# Two electrons on two sites: where $-U^2/(16t)$ is good enough

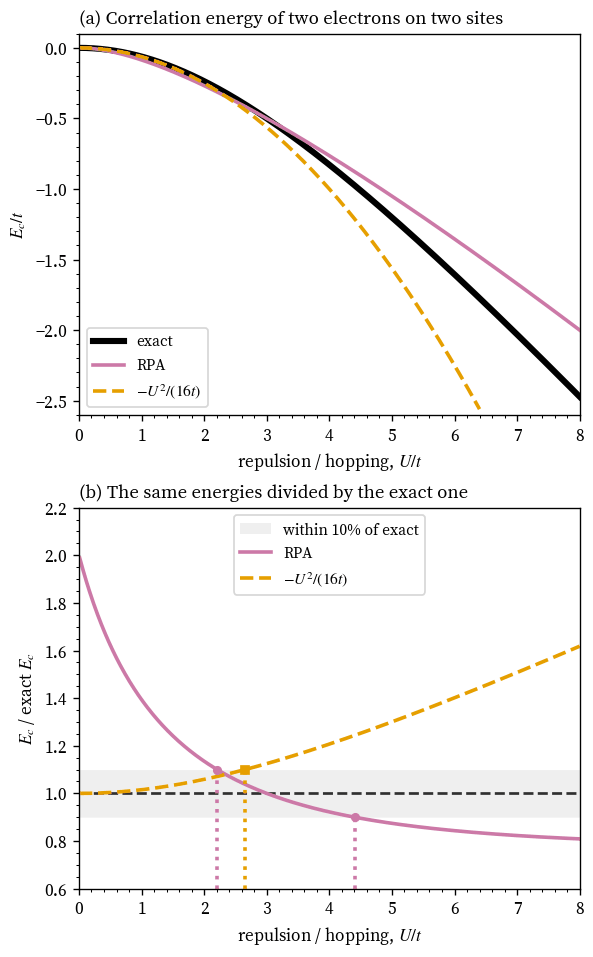

**Panel (a), top left corner.** An electron hops between the sites with strength $t$, and two electrons on the same site cost an energy $U$. The correlation energy $E_c$ is what the exact ground state gains over placing both electrons, independently, in the bonding orbital. All the curves start at zero, so even a large percentage error is a small gap here. Use panel (b) to judge the formulas.

**Panel (b), orange square.** Here the simple formula leaves the grey band. It is within 10% of the exact energy from $U/t = 0$ to just over 2.6, and always on the side of too much correlation.

**Panel (b), orange curve near the left axis.** It starts flat. Expanding the exact energy for small $U/t$ gives a ratio of about $1 + (U/t)^2/64$, so halving $U/t$ cuts the error to a quarter. For a 5% tolerance, set $(U/t)^2/64 = 0.05$, which gives $U/t \approx 1.8$. Check it on the curve: the height there should be halfway between the dashed line and the top of the band.

**Panel (a), where the orange curve leaves the frame.** The black curve is straightening while the orange one keeps steepening. In the uncorrelated state the electrons share a site half the time, at a cost of $U/2$. Correlation works by keeping them apart, so it can never gain more than $U/2$. The simple formula reaches that ceiling at $U/t = 8$, since $8^2/16 = 8/2$, and beyond it promises the impossible.

**Panel (b), top of the pink curve.** The random-phase approximation (RPA) treats correlation as coupled density fluctuations, without exchange. For weak repulsion it gives twice the right energy. With only one electron of each spin, half of its leading terms couple an electron to itself; exchange would cancel them.

**Panel (b), where pink meets the dashed line.** Follow this crossing down to the axis and put your value of $U/t$ into the two energies:

$$\frac{E_c^{\text{RPA}}}{t} = \sqrt{1+\frac{U}{t}} - 1 - \frac{U}{2t}, \qquad \frac{E_c^{\text{exact}}}{t} = 2 - \sqrt{4+\frac{U^2}{4t^2}}.$$

They agree. But the pink curve passes through the line at a slope: too much correlation on the left, too little on the right. The agreement is a change of sign in the error, and it holds only nearby.

**Panel (b), the two pink dots.** They mark the ends of the RPA's own 10% window. It opens before the orange square, so the two ranges overlap. Use $-U^2/(16t)$ up to the square and the RPA after it, and you stay within 10% from zero repulsion to the right-hand dot. Read that limit off the axis.